\section{Viscous growth stress around a convex silicon cylinder}

Oxide formed on a convex silicon surface occupies more volume than the silicon it replaces, so it pushes the older oxide outwards and stretches it around the circumference. For a silicon core of radius $a$ inside an oxide shell of outer radius $b$, the radial stress at the core and the mean stress in the shell are
\begin{equation}
\sigma_{rr}(a)=-2\eta(g-1)\frac{v}{a}\left(1-\frac{a^2}{b^2}\right),
\qquad
\sigma_{\mathrm m}=2\eta(g-1)\frac{va}{b^2}.
\label{eq:result}
\end{equation}
Here $\eta$ is the shear viscosity of the oxide, $v>0$ is the speed at which the silicon surface recedes, and $g>1$ is the oxide volume formed per unit volume of silicon consumed. The core is under radial compression, while the mean stress is tensile and has the same value at every point of the shell.

\subsection{Premises and conventions}

Cylindrical coordinates $(r,\theta,z)$ have their axis along the centre of the core. Tensile stress is positive. Stresses are measured relative to the state of uniform ambient gas pressure. The premises are as follows.
\begin{enumerate}
\item The silicon is rigid and at rest. Its surface recedes uniformly, so $da/dt=-v$.
\item The oxide is an incompressible Newtonian liquid of uniform viscosity $\eta$. All the volume expansion takes place at the silicon surface, where the oxide forms.
\item The flow is radial and axisymmetric, with velocity $u(r)$, and there is no motion along $z$ (plane strain).
\item Inertia, body forces and surface tension are neglected. The outer surface therefore carries no traction in excess of the ambient pressure.
\end{enumerate}
The stress then depends on the current values of $a$, $b$ and $v$, and not on the earlier history of the shell.

\subsection{Step 1: velocity at the silicon surface}

In a time $dt$, a unit area of the surface consumes a silicon volume $v\,dt$ and produces an oxide volume $gv\,dt$. The oxide moves at $u(a)$ and the interface at $-v$, so oxide leaves the interface at the relative speed $u(a)+v$. Equating this to the volume produced per unit area and time gives
\begin{equation}
u(a)+v=gv
\quad\Longrightarrow\quad
u(a)=(g-1)v .
\label{eq:ua}
\end{equation}
The factor is $g-1$ rather than $g$ because the receding silicon vacates part of the space that the new oxide needs.

\subsection{Step 2: velocity in the shell}

The strain rates of a radial flow in plane strain are
\begin{equation}
\dot e_{rr}=\frac{du}{dr},\qquad
\dot e_{\theta\theta}=\frac{u}{r},\qquad
\dot e_{zz}=0 ,
\end{equation}
and the shear rates vanish. Incompressibility requires their sum to be zero:
\begin{equation}
\frac{du}{dr}+\frac{u}{r}=\frac{1}{r}\frac{d(ru)}{dr}=0 .
\end{equation}
Hence $ru$ is constant. With (\ref{eq:ua}) the constant is
\begin{equation}
C=(g-1)va,
\qquad
u(r)=\frac{C}{r},
\label{eq:u}
\end{equation}
and the strain rates become
\begin{equation}
\dot e_{rr}=-\frac{C}{r^2},\qquad
\dot e_{\theta\theta}=+\frac{C}{r^2}.
\label{eq:rates}
\end{equation}
Each oxide element is thinned radially and stretched circumferentially at equal rates.

The motion of the outer surface provides a check. Let the radii be $a_0$ and $b_0$ at some starting time. The oxide cross-section grows by $g$ times the silicon cross-section consumed, so that
\begin{equation}
(b^2-a^2)-(b_0^2-a_0^2)=g(a_0^2-a^2)
\quad\Longrightarrow\quad
b^2-b_0^2=(g-1)(a_0^2-a^2).
\end{equation}
Differentiation with $da/dt=-v$ gives $db/dt=(g-1)va/b$, which equals $u(b)$ from (\ref{eq:u}).

\subsection{Step 3: the pressure is uniform}

For an incompressible Newtonian liquid with pressure $p$, the normal stresses are
\begin{equation}
\sigma_{rr}=-p-\frac{2\eta C}{r^2},\qquad
\sigma_{\theta\theta}=-p+\frac{2\eta C}{r^2},\qquad
\sigma_{zz}=-p .
\label{eq:stress}
\end{equation}
The viscous parts add to zero, so the mean stress is
\begin{equation}
\sigma_{\mathrm m}=\frac{\sigma_{rr}+\sigma_{\theta\theta}+\sigma_{zz}}{3}=-p .
\label{eq:mean}
\end{equation}
Without inertia and body forces, radial equilibrium reads
\begin{equation}
\frac{d\sigma_{rr}}{dr}+\frac{\sigma_{rr}-\sigma_{\theta\theta}}{r}=0 .
\label{eq:eq}
\end{equation}
Inserting (\ref{eq:stress}) gives
\begin{equation}
-\frac{dp}{dr}+\frac{4\eta C}{r^3}-\frac{4\eta C}{r^3}=0
\quad\Longrightarrow\quad
\frac{dp}{dr}=0 .
\end{equation}
The two viscous terms cancel, and $p$ has one value throughout the shell. By (\ref{eq:mean}), so does the mean stress.

\subsection{Step 4: the outer surface fixes the pressure}

The condition $\sigma_{rr}(b)=0$ in (\ref{eq:stress}) yields
\begin{equation}
-p=\sigma_{\mathrm m}=\frac{2\eta C}{b^2}=2\eta(g-1)\frac{va}{b^2}.
\end{equation}
This is positive, hence tensile. At the outer surface the viscous part of the radial stress is compressive, and a tensile mean stress is needed to cancel it. The full stress field is
\begin{equation}
\sigma_{rr}=-2\eta C\left(\frac{1}{r^2}-\frac{1}{b^2}\right),\qquad
\sigma_{\theta\theta}=2\eta C\left(\frac{1}{r^2}+\frac{1}{b^2}\right),\qquad
\sigma_{zz}=\frac{2\eta C}{b^2}.
\label{eq:field}
\end{equation}
Setting $r=a$ and $C=(g-1)va$ in the first expression gives the core stress in (\ref{eq:result}).

\subsection{Two checks of the core stress}

\textbf{Force balance.} Cut the shell along a plane through its axis. Per unit length along $z$, each of the two cut faces carries the hoop force
\begin{equation}
N=\int_a^b\sigma_{\theta\theta}\,dr
=2\eta C\left(\frac1a-\frac1b+\frac{b-a}{b^2}\right)
=2\eta(g-1)v\left(1-\frac{a^2}{b^2}\right).
\label{eq:N}
\end{equation}
The core presses on the half shell with the resultant force $-2a\,\sigma_{rr}(a)$, and the two faces hold it back with $2N$. Equilibrium requires $N=-a\,\sigma_{rr}(a)$, which (\ref{eq:result}) satisfies.

\textbf{Energy balance.} Per unit length, the force at the core surface does work on the oxide at the rate $-\sigma_{rr}(a)\,u(a)\,2\pi a$. The outer surface carries no traction and contributes nothing. The viscous dissipation is
\begin{equation}
\int_a^b 2\eta\left(\dot e_{rr}^2+\dot e_{\theta\theta}^2\right)2\pi r\,dr
=8\pi\eta C^2\int_a^b\frac{dr}{r^3}
=4\pi\eta C^2\left(\frac{1}{a^2}-\frac{1}{b^2}\right).
\end{equation}
Since $u(a)\,a=C$, equating the two rates again gives $\sigma_{rr}(a)=-2\eta C(1/a^2-1/b^2)$.

\subsection{Reading the result}

The ratio of core compression to mean tension depends on the radii alone:
\begin{equation}
\frac{-\sigma_{rr}(a)}{\sigma_{\mathrm m}}=\frac{b^2}{a^2}-1 .
\label{eq:ratio}
\end{equation}
The two magnitudes are equal at $b=\sqrt2\,a$. Below this outer radius the mean tension is the larger, and above it the core compression is the larger.

For a thin shell, $b=a+d$ with $d\ll a$, expansion to first order in $d/a$ gives
\begin{equation}
\sigma_{rr}(a)\simeq-4\eta(g-1)\frac{v\,d}{a^2}.
\end{equation}
If $a\to\infty$ at fixed $d$, $v$ and $\eta$, every stress in (\ref{eq:field}) tends to zero. In this model a flat surface lifts its oxide without deforming it, so the growth stress comes from the curvature.

\subsection{Numerical illustration: a rounded fin top}

Consider a rounded fin top with a core radius of 10 nm and an outer oxide radius of 14 nm, oxidised at 1050 $^\circ$C. It is modelled as a sector of the cylinder above. The adjoining oxide is assumed to supply the normal traction $\sigma_{\theta\theta}$ of (\ref{eq:field}) on the radial end faces of the sector, without shear. The hoop force it must carry per unit fin length is then $N$ from (\ref{eq:N}).

The temperature enters through the material parameters. For this model system they are assumed to be a viscosity of 10¹³ Pa s, an expansion ratio $g$ of 2.2, and a silicon recession speed of 0.0002 nm/s.

The strain rate at the core has the magnitude $(g-1)v/a$, which is 2.40 × 10⁻⁵ s$^{-1}$. The geometric factor $1-a^2/b^2$ is 0.490. Equations (\ref{eq:result}), (\ref{eq:field}) and (\ref{eq:N}) then give:
\begin{itemize}
\item a radial compression at the core of 235 MPa;
\item a uniform mean tension in the shell of 245 MPa;
\item a hoop tension at the core of 725 MPa;
\item a hoop force per unit fin length of 2.35 N/m.
\end{itemize}
The ratio in (\ref{eq:ratio}) is 0.960. The outer radius lies below $\sqrt2\,a$, so the core compression is smaller than the mean tension. At fixed radii and $g$, all four values scale with the product $\eta v$ of the assumed viscosity and recession speed.

The stress magnitudes $-\sigma_{rr}(a)$ and $\sigma_{\mathrm m}$ are plotted against the outer oxide radius $b$, with the core radius fixed at 10 nm and $\eta$, $g$ and $v$ at the values above. As $b$ increases, the core compression rises and the mean tension falls. The curves cross at $b=\sqrt2\,a$, which is 14.1 nm here.

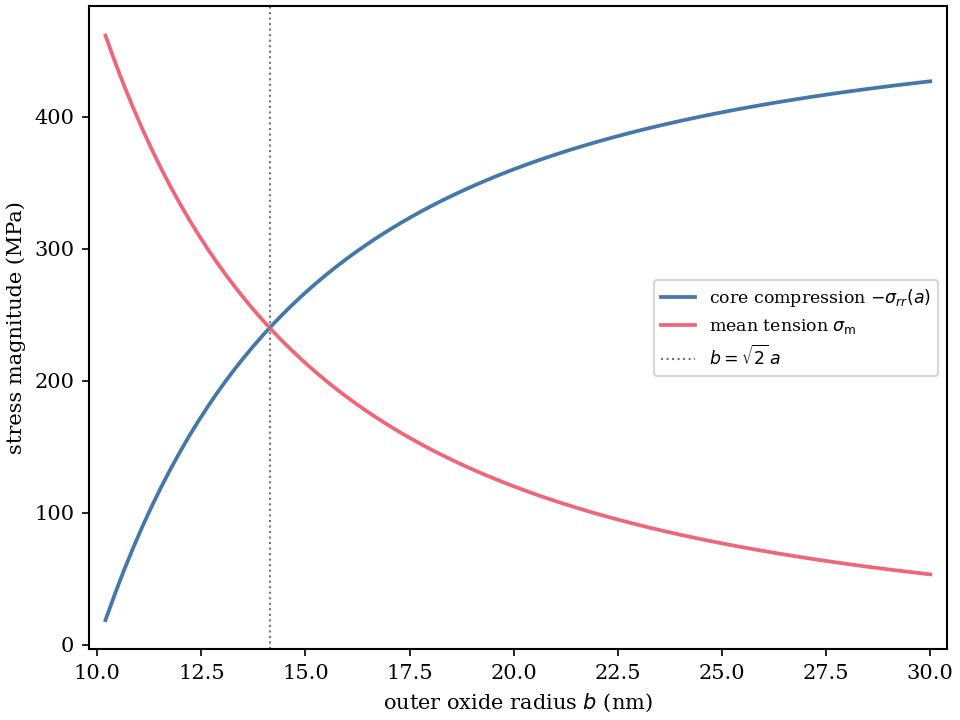

